\textbf{Question.} When two electrons have the same spin, the wave function vanishes where they meet. Does the Coulomb singularity still leave a trace? I would like to know what it does to the pair function, the structure factor, the momentum distribution, the one-particle density matrix and the natural occupation numbers, with the coefficients as well as the powers. Could someone derive this and put in numbers for the lowest triplet state of H$_2$?

\medskip
\textbf{Answer.} It does leave a trace. Unless the vector $\mathbf A$ of step 1 is identically zero, the wave function vanishes linearly at the meeting point, and the repulsion forces a non-smooth term of second order on it. That one term then fixes all five signatures.

\section*{Premises and conventions}

I use Hartree atomic units. There are $N$ nonrelativistic electrons, all with spin up, so the spatial wave function $\Psi$ is antisymmetric. It is taken real and normalised to one. For $N=2$ it is the spatial function of a triplet. For electrons 1 and 2 write
\begin{equation}
\mathbf u=\mathbf r_1-\mathbf r_2,\qquad u=|\mathbf u|,\qquad \mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),
\end{equation}
and let $X$ stand for the positions of the others. A hat marks a unit vector, a bar an average over directions, and $\simeq$ the leading asymptotic term. Fourier transforms are $\tilde f(\mathbf q)=\int f(\mathbf u)\,e^{-i\mathbf q\cdot\mathbf u}\,d^3u$.

\begin{enumerate}
\item $\Psi$ is an eigenfunction of a Hamiltonian with Coulomb repulsion and a smooth external potential.
\item $\Psi$ is smooth where no two electrons meet. Near $\mathbf u=0$ it has the form $\Psi=F+uG$, where $F$ and $G$ are smooth functions of the vector $\mathbf u$, of $\mathbf R$ and of $X$.
\item These functions and their derivatives decay rapidly at large distances, and their expansions may be integrated term by term over the remaining coordinates. For $N>2$, points where three or more electrons meet are assumed to add nothing at the orders kept.
\end{enumerate}

For a uniform, isotropic gas of density $n$, the decay is replaced by the assumption that the thermodynamic limit may be taken term by term.

\section*{1. The triplet cusp condition}

Exchange of electrons 1 and 2 reverses $\mathbf u$ and leaves $u$ unchanged. We can therefore take $F$ and $G$ odd in $\mathbf u$:
\begin{equation}
F=\mathbf A\cdot\mathbf u+O(u^3),\qquad G=\mathbf B\cdot\mathbf u+O(u^3),
\end{equation}
with vectors $\mathbf A$ and $\mathbf B$ that depend on $\mathbf R$ and $X$. We assume throughout that $\mathbf A$ is not identically zero. The pair has reduced mass $1/2$, so
\begin{equation}
H=-\nabla_{\mathbf u}^2+\frac1u+H',
\end{equation}
where $H'$ contains no derivative with respect to $\mathbf u$ and no singularity at $\mathbf u=0$. The terms $(H'-E)\Psi$ and $\nabla_{\mathbf u}^2F$ are $O(u)$. Since $\nabla u=\hat{\mathbf u}$ and $\nabla^2u=2/u$, the product rule gives
\begin{equation}
\nabla_{\mathbf u}^2\,(u\,\mathbf B\cdot\mathbf u)=\frac2u\,\mathbf B\cdot\mathbf u+2\,\hat{\mathbf u}\cdot\mathbf B=4\,\mathbf B\cdot\hat{\mathbf u}.
\end{equation}
At order $u^0$ the Schr\"odinger equation thus reads $(\mathbf A-4\mathbf B)\cdot\hat{\mathbf u}=0$. This holds for every direction, so $\mathbf B=\mathbf A/4$ and
\begin{equation}\label{cusp}
\Psi=(\mathbf A\cdot\mathbf u)\left(1+\frac u4\right)+O(u^3).
\end{equation}
The leading non-smooth term is $\tfrac14\mathbf A\cdot\mathbf h(\mathbf u)$, where $\mathbf h(\mathbf u)=u\,\mathbf u$.

Its strength will enter through the positive semidefinite tensors
\begin{equation}\label{T}
T_{\mu\nu}(\mathbf R)=N(N-1)\int A_\mu A_\nu\,dX,\qquad W_{\mu\nu}=\int T_{\mu\nu}(\mathbf R)\,d^3R .
\end{equation}
For $N=2$ there is no integral over $X$, and $T_{\mu\nu}=2A_\mu A_\nu$.

\section*{2. Fourier transforms of kinks}

We need the standard theorem on Fourier asymptotics. Let a function be smooth except at the origin, decay rapidly with its derivatives, and have an expansion in homogeneous terms at the origin. Then its transform at large $q$ is asymptotically the sum of the transforms of those terms. Polynomials contribute nothing, and a non-polynomial term of degree $d$ contributes at order $q^{-d-3}$.

To get the coefficients, start from
\begin{equation}
\int\frac{e^{-\kappa u}}{u}\,e^{-i\mathbf q\cdot\mathbf u}\,d^3u=\frac{4\pi}{q}\int_0^\infty e^{-\kappa u}\sin qu\,du=\frac{4\pi}{q^2+\kappa^2}.
\end{equation}
Applying $(-\partial/\partial\kappa)^{j+1}$ turns the function on the left into $u^je^{-\kappa u}$. On the right, expand in the geometric series in $\kappa^2/q^2$ and let $\kappa\to0$. Even $j$ gives zero, and odd $j$ gives
\begin{equation}\label{ft}
u^j\;\longleftrightarrow\;(-1)^{(j+1)/2}\,\frac{4\pi\,(j+1)!}{q^{\,j+3}}.
\end{equation}
In particular $u\leftrightarrow-8\pi/q^4$ and $u^3\leftrightarrow96\pi/q^6$. Multiplication by $\mathbf u$ corresponds to $i\nabla_{\mathbf q}$, so
\begin{equation}\label{h}
\tilde{\mathbf h}(\mathbf q)=i\nabla_{\mathbf q}\left(-\frac{8\pi}{q^4}\right)=\frac{32\pi i\,\mathbf q}{q^6}.
\end{equation}

\section*{3. Pair function and structure factor}

Define the distribution of pair separations, normalised to $N(N-1)$, by
\begin{equation}
P(\mathbf u)=N(N-1)\int\Psi^2\,d^3R\,dX .
\end{equation}
In $\Psi^2=(F^2+u^2G^2)+2uFG$ the bracket is smooth and equals $(\mathbf A\cdot\mathbf u)^2+O(u^4)$. By \eqref{cusp} the last term is $\tfrac12u\,(\mathbf A\cdot\mathbf u)^2+O(u^5)$. Integrate using \eqref{T}, and average over directions using $\overline{u_\mu u_\nu}=u^2\delta_{\mu\nu}/3$:
\begin{equation}\label{P}
\bar P(u)=p\,u^2\left(1+\frac u2\right)+O(u^4),\qquad p=\tfrac13\operatorname{tr}W .
\end{equation}

The structure factor is $S(\mathbf q)=N^{-1}\langle|\sum_je^{-i\mathbf q\cdot\mathbf r_j}|^2\rangle$. The $N$ diagonal terms of the double sum give one, and the others give $\tilde P(\mathbf q)/N$. The term $pu^2$ in \eqref{P} is a polynomial in the components of $\mathbf u$, so the tail comes from $pu^3/2$:
\begin{equation}\label{S}
\bar S(q)-1\simeq\frac1N\cdot\frac p2\cdot\frac{96\pi}{q^6}=\frac{48\pi p}{N\,q^6}.
\end{equation}

In the uniform gas the pair density is $n^2g_{\uparrow\uparrow}(u)$, so $P=Nn\,g_{\uparrow\uparrow}$. Isotropy makes $T$ a multiple of the unit tensor, which we write as $T_{\mu\nu}=n^2a\,\delta_{\mu\nu}$. The volume is $N/n$, so $p=Nna$. The constant limit of $g_{\uparrow\uparrow}$ at large $u$ does not contribute at $q\neq0$, and we obtain
\begin{equation}\label{gas}
g_{\uparrow\uparrow}(u)=a\,u^2\left(1+\frac u2+\dots\right),\qquad S(q)-1\simeq\frac{48\pi n a}{q^6}.
\end{equation}

\section*{4. The cusp of the density matrix}

The one-particle density matrix, with trace $N$, is
\begin{equation}
\gamma(\mathbf r,\mathbf r')=N\int\Psi(\mathbf r,\mathbf r_2,\dots)\,\Psi(\mathbf r',\mathbf r_2,\dots)\,d^3r_2\cdots d^3r_N .
\end{equation}
The first factor is non-smooth where some $\mathbf r_j=\mathbf r$, and the second where some $\mathbf r_j=\mathbf r'$. With smooth cutoffs, split each factor into a smooth part and singular pieces confined near these points.

Suppose $\mathbf r_j$ occurs in a singular piece of the first factor but not of the second. The substitution $\mathbf r_j=\mathbf r-\mathbf u$ puts the singularity at a fixed value of the integration variable and moves $\mathbf r$ into smooth functions. The same works for the second factor, and for both at once if they are singular in different electrons. All such terms are smooth in $\mathbf r$ and $\mathbf r'$.

There remain $N-1$ terms, equal by antisymmetry, in which the same electron is close to both $\mathbf r$ and $\mathbf r'$. Take it to be electron 2, and put
\begin{equation}
\mathbf r=\mathbf x+\tfrac12\mathbf s,\qquad \mathbf r'=\mathbf x-\tfrac12\mathbf s,\qquad \mathbf y=\mathbf r'-\mathbf r_2 .
\end{equation}
The leading singular pieces are $\tfrac14\mathbf A\cdot\mathbf h(\mathbf y+\mathbf s)$ and $\tfrac14\mathbf A\cdot\mathbf h(\mathbf y)$. We may evaluate $\mathbf A$ at $\mathbf x$ in both, because each further term of its Taylor series raises the degree by one and so costs a power of the wave number. The factor $N(N-1)$ and the integral over $X$ then produce $T(\mathbf x)$. The leading non-smooth part of $\gamma$ is therefore that of
\begin{equation}
\frac1{16}\sum_{\mu\nu}T_{\mu\nu}(\mathbf x)\int h_\mu(\mathbf y+\mathbf s)\,h_\nu(\mathbf y)\,d^3y ,
\end{equation}
with $\mathbf h$ cut off smoothly at large distance.

By the convolution theorem, the transform of the integral with respect to $\mathbf s$ is $\tilde h_\mu\tilde h_\nu^*$. With \eqref{h}, the transform of $\gamma$ at fixed $\mathbf x$ has the tail
\begin{equation}\label{sigma}
\sigma(\mathbf x,\mathbf k)=\frac{(32\pi)^2}{16}\,\frac{\mathbf k\cdot T(\mathbf x)\,\mathbf k}{k^{12}}=64\pi^2\,\frac{\hat{\mathbf k}\cdot T(\mathbf x)\,\hat{\mathbf k}}{k^{10}} .
\end{equation}

To return to real space, use \eqref{ft} with $j=9$, which is $s^9\leftrightarrow-4\pi\,10!/k^{12}$. The derivative $\partial_\mu\partial_\nu$ corresponds to $-k_\mu k_\nu$, so
\begin{equation}
\frac{\partial_\mu\partial_\nu s^9}{4\pi\,10!}=\frac{9\,(s^7\delta_{\mu\nu}+7s^5s_\mu s_\nu)}{4\pi\,10!}\;\longleftrightarrow\;\frac{k_\mu k_\nu}{k^{12}} .
\end{equation}
Multiplying by $64\pi^2T_{\mu\nu}$ and summing gives the leading non-smooth term,
\begin{equation}\label{gamma}
\gamma_{\rm cusp}=\frac{\pi}{5\cdot7!}\left[\operatorname{tr}T(\mathbf x)+7\,\hat{\mathbf s}\cdot T(\mathbf x)\,\hat{\mathbf s}\right]|\mathbf s|^7 .
\end{equation}
The bracket is positive wherever $T\neq0$. Along any line through $\mathbf s=0$ the seventh derivative of $\gamma$ then jumps, while the lower ones are continuous. In the uniform gas the bracket is $10n^2a$, and
\begin{equation}
\gamma_{\rm cusp}=\frac{2\pi n^2a}{7!}\,|\mathbf r-\mathbf r'|^7 .
\end{equation}

\section*{5. The momentum tail}

The momentum density, normalised to $N$, is
\begin{equation}
\Pi(\mathbf k)=\frac1{(2\pi)^3}\int\gamma\!\left(\mathbf x+\tfrac12\mathbf s,\mathbf x-\tfrac12\mathbf s\right)e^{-i\mathbf k\cdot\mathbf s}\,d^3s\,d^3x .
\end{equation}
At large $k$ the integral over $\mathbf s$ is \eqref{sigma}, and the integral over $\mathbf x$ turns $T$ into $W$:
\begin{equation}\label{mom}
\Pi(\mathbf k)\simeq\frac8\pi\,\frac{\hat{\mathbf k}\cdot W\hat{\mathbf k}}{k^{10}} .
\end{equation}
In the uniform gas the occupation of a plane wave is the integral over $\mathbf s$ itself, so $n_k\simeq64\pi^2n^2a/k^{10}$.

The smoothness in premises 1 and 2 is needed here. By \eqref{ft}, a kink $|\mathbf r_1-\mathbf R_0|$ at a fixed point nucleus $\mathbf R_0$ would put a $k^{-4}$ term into the transform of $\Psi$, and hence a $k^{-8}$ term into $\Pi$. Equation \eqref{mom} is the tail produced by the meeting of two electrons.

\section*{6. The occupation numbers}

For a finite system let $\lambda_1\ge\lambda_2\ge\dots$ be the eigenvalues of $\gamma$. By step 4, $\gamma$ is a nonnegative operator whose leading symbol \eqref{sigma} is homogeneous of negative order in $\mathbf k$ and decays rapidly in $\mathbf x$. For such operators Weyl's law holds in the form of Birman and Solomyak: as $\lambda\to0$, the number $M(\lambda)$ of eigenvalues above $\lambda$ is asymptotically the phase-space volume in which $\sigma>\lambda$, divided by $(2\pi)^3$.

At given $\mathbf x$ and $\hat{\mathbf k}$, the condition $\sigma>\lambda$ means
\begin{equation}
k<k_\lambda=\left(\frac{64\pi^2\,\hat{\mathbf k}\cdot T\hat{\mathbf k}}{\lambda}\right)^{1/10}.
\end{equation}
The radial integral gives $k_\lambda^3/3$ per unit solid angle. Hence $M(\lambda)\simeq C\lambda^{-3/10}$, with
\begin{equation}
C=\frac1{24\pi^3}\int d^3x\int d\Omega_{\mathbf k}\,\left(64\pi^2\,\hat{\mathbf k}\cdot T(\mathbf x)\,\hat{\mathbf k}\right)^{3/10}.
\end{equation}
Setting $M(\lambda_m)\simeq m$ and solving for $\lambda_m$ gives
\begin{equation}\label{occ}
\lambda_m\simeq\left(\frac Cm\right)^{10/3}\qquad(m\to\infty).
\end{equation}
For two electrons $\hat{\mathbf k}\cdot T\hat{\mathbf k}=2|\mathbf A|^2\cos^2\vartheta$, where $\vartheta$ is the angle between $\mathbf k$ and $\mathbf A$. Since $\int|\cos\vartheta|^{3/5}d\Omega=5\pi/2$,
\begin{equation}\label{C2}
C=\frac5{48\pi^2}\,(128\pi^2)^{3/10}\int|\mathbf A(\mathbf x)|^{3/5}\,d^3x .
\end{equation}

\section*{7. Numbers for the lowest triplet of H$_2$}

Put the protons at $\pm\tfrac12D\hat{\mathbf z}$ with $D=2$ bohr. Model the state by the antisymmetric Heitler--London product of the orbitals $\phi_\pm=\exp(-\zeta|\mathbf r\mp\tfrac12D\hat{\mathbf z}|^2)$, multiplied by $1+u/4$. The Gaussian form and the exponent $\zeta=0.3$ bohr$^{-2}$ are assumed, so the numbers below belong to this model. Steps 2 to 6 used the Schr\"odinger equation through \eqref{cusp} and in no other way. They therefore apply to the model, which satisfies \eqref{cusp} and premises 2 and 3 by construction.

With $r_1^2+r_2^2=2R^2+u^2/2$ and $b=\zeta D$, the combination $\phi_+(\mathbf r_1)\phi_-(\mathbf r_2)-\phi_-(\mathbf r_1)\phi_+(\mathbf r_2)$ factorises, and
\begin{equation}
\Psi=\mathcal N\,e^{-2\zeta R^2}\,e^{-\zeta u^2/2}\,\sinh(bu_z)\left(1+\frac u4\right).
\end{equation}
Comparison with \eqref{cusp} gives $\mathbf A=\mathcal N b\,e^{-2\zeta R^2}\hat{\mathbf z}$. Write $V=\int e^{-4\zeta R^2}d^3R=(\pi/4\zeta)^{3/2}$. The nonzero components of the tensors are then
\begin{equation}
T_{zz}(\mathbf x)=2\mathcal N^2b^2e^{-4\zeta x^2},\qquad W_{zz}=3p=2\mathcal N^2b^2V .
\end{equation}
Averaging $\sinh^2(bu_z)$ over directions gives
\begin{equation}\label{Pmodel}
\bar P(u)=\mathcal N^2V\,e^{-\zeta u^2}\left(1+\frac u4\right)^2\left[\frac{\sinh2bu}{2bu}-1\right].
\end{equation}
The condition $4\pi\int_0^\infty u^2\bar P\,du=2$ fixes $\mathcal N=0.0431$, so that $p=0.00189$. The integral in \eqref{C2} is $(\mathcal Nb)^{3/5}(5\pi/6\zeta)^{3/2}$, which gives $C=0.259$.

Let $\theta$ be the angle of $\mathbf k$ or $\mathbf s$ to the bond. In atomic units, \eqref{S}, \eqref{mom}, \eqref{gamma} at the bond midpoint, and \eqref{occ} become
\begin{align}
\bar S(q)-1&\simeq 0.143\;q^{-6},\label{Snum}\\
\Pi(\mathbf k)&\simeq 0.0144\;\cos^2\theta\;k^{-10},\\
\gamma_{\rm cusp}&= 1.67 \times 10^{-7}\;(1+7\cos^2\theta)\,|\mathbf s|^7,\\
\lambda_m&\simeq 0.0110\;m^{-10/3}.
\end{align}

The first of these can be compared with the full transform of \eqref{Pmodel},
\begin{equation}\label{Sfull}
\bar S(q)-1=\frac{2\pi}{q}\int_0^\infty u\,\bar P(u)\sin qu\,du .
\end{equation}
The odd powers in \eqref{Pmodel} are $\tfrac12pu^3[1+(b^2/5-\zeta)u^2+\dots]$. By \eqref{ft}, the transform of $u^5$ is $-30/q^2$ times that of $u^3$. The ratio of \eqref{Sfull} to \eqref{Snum} is therefore $1+30(\zeta-b^2/5)/q^2+O(q^{-4})$. Numerical integration gives:

\begin{center}
\begin{tabular}{ccc}
$q$ (bohr$^{-1}$) & ratio of \eqref{Sfull} to \eqref{Snum} & $1+30(\zeta-b^2/5)/q^2$\\
\hline
$10$ & $1.0731$ & $1.0684$\\
$20$ & $1.0174$ & $1.0171$\\
$40$ & $1.0043$ & $1.0043$
\end{tabular}
\end{center}

The ratio falls towards one, and at $q=40$ bohr$^{-1}$ the cusp term gives the model's $\bar S-1$ to better than one percent.

How large must $q$ be before the cusp governs the structure factor? The figure shows the magnitude of the full transform \eqref{Sfull} for $D=2$ bohr and $\zeta=0.3$ bohr$^{-2}$, together with the cusp term \eqref{Snum}, alone and multiplied by $1+30(\zeta-b^2/5)/q^2$. At small $q$ the full result reflects the overall shape of the pair distribution and changes sign at the dips, but beyond a few bohr$^{-1}$ it approaches the straight $q^{-6}$ line, which it exceeds by only 7.3 percent at $q=10$ bohr$^{-1}$.

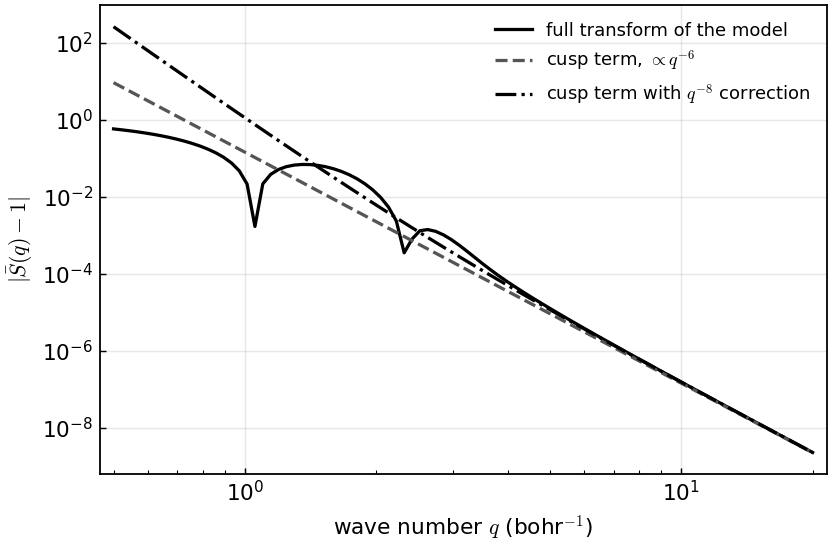

